# Scaling the polarisation of a thin ferroelectric film

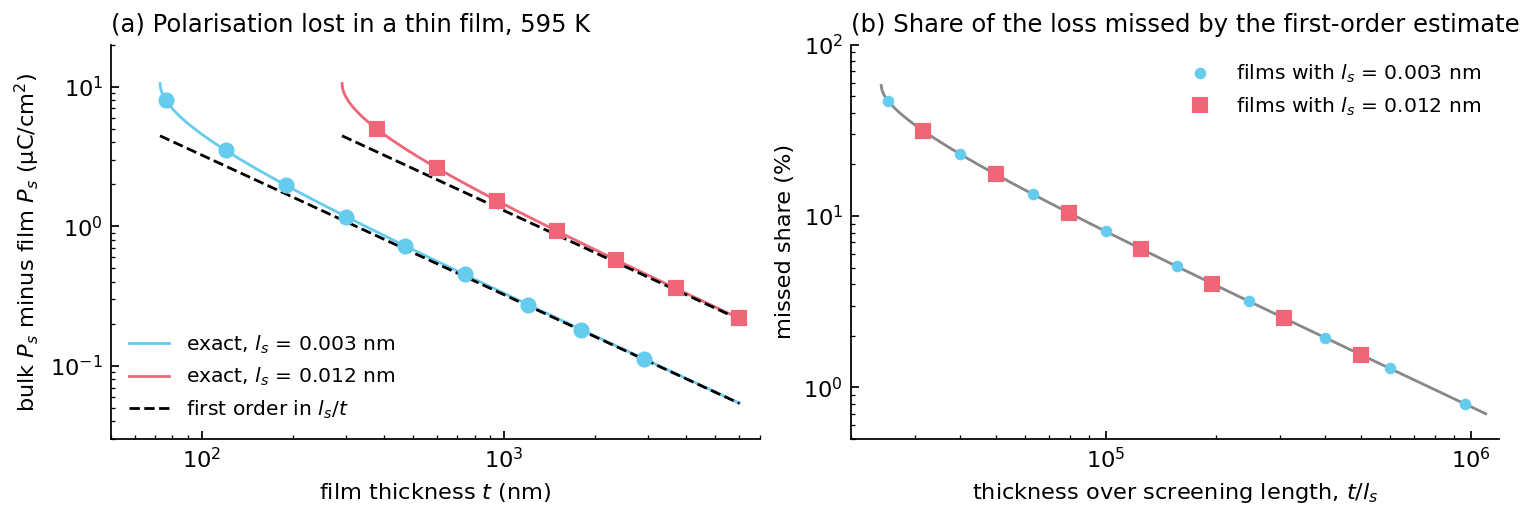

The curves come from a Landau model of a single-domain, short-circuited film with a first-order ferroelectric transition, neglecting background permittivity. $P_s$ is the spontaneous polarisation, $33.4\ \mu\mathrm{C/cm^2}$ in bulk; $l_s$ is the effective screening length at each electrode.

**Exercise.** New electrodes have $l_s = 0.006$ nm.

1. What is the thinnest film that can hold a polar state, even a metastable one? What fraction of the bulk $P_s$ remains there?
2. Above what thickness does the dashed estimate miss less than 10 % of the loss?

**Solution.** Imperfect screening adds a term proportional to $l_s/t$ to the quadratic energy coefficient. At fixed temperature, the loss therefore depends only on $t/l_s$, which is why both sets of points in panel (b) share one curve.

1. In panel (a), the blue curve ends at about 73 nm. Doubling $l_s$ doubles this thickness: $t \approx 146$ nm. The loss at the end stays the same, about $10.5\ \mu\mathrm{C/cm^2}$, so the remaining fraction is $(33.4-10.5)/33.4 \approx 0.69$. The polar state disappears while its polarisation is still large.

2. In panel (b), the curve crosses 10 % near $t/l_s = 8.2\times10^4$. Hence $t \approx 8.2\times10^4 \times 0.006\ \mathrm{nm} \approx 490$ nm.

Cost: the calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
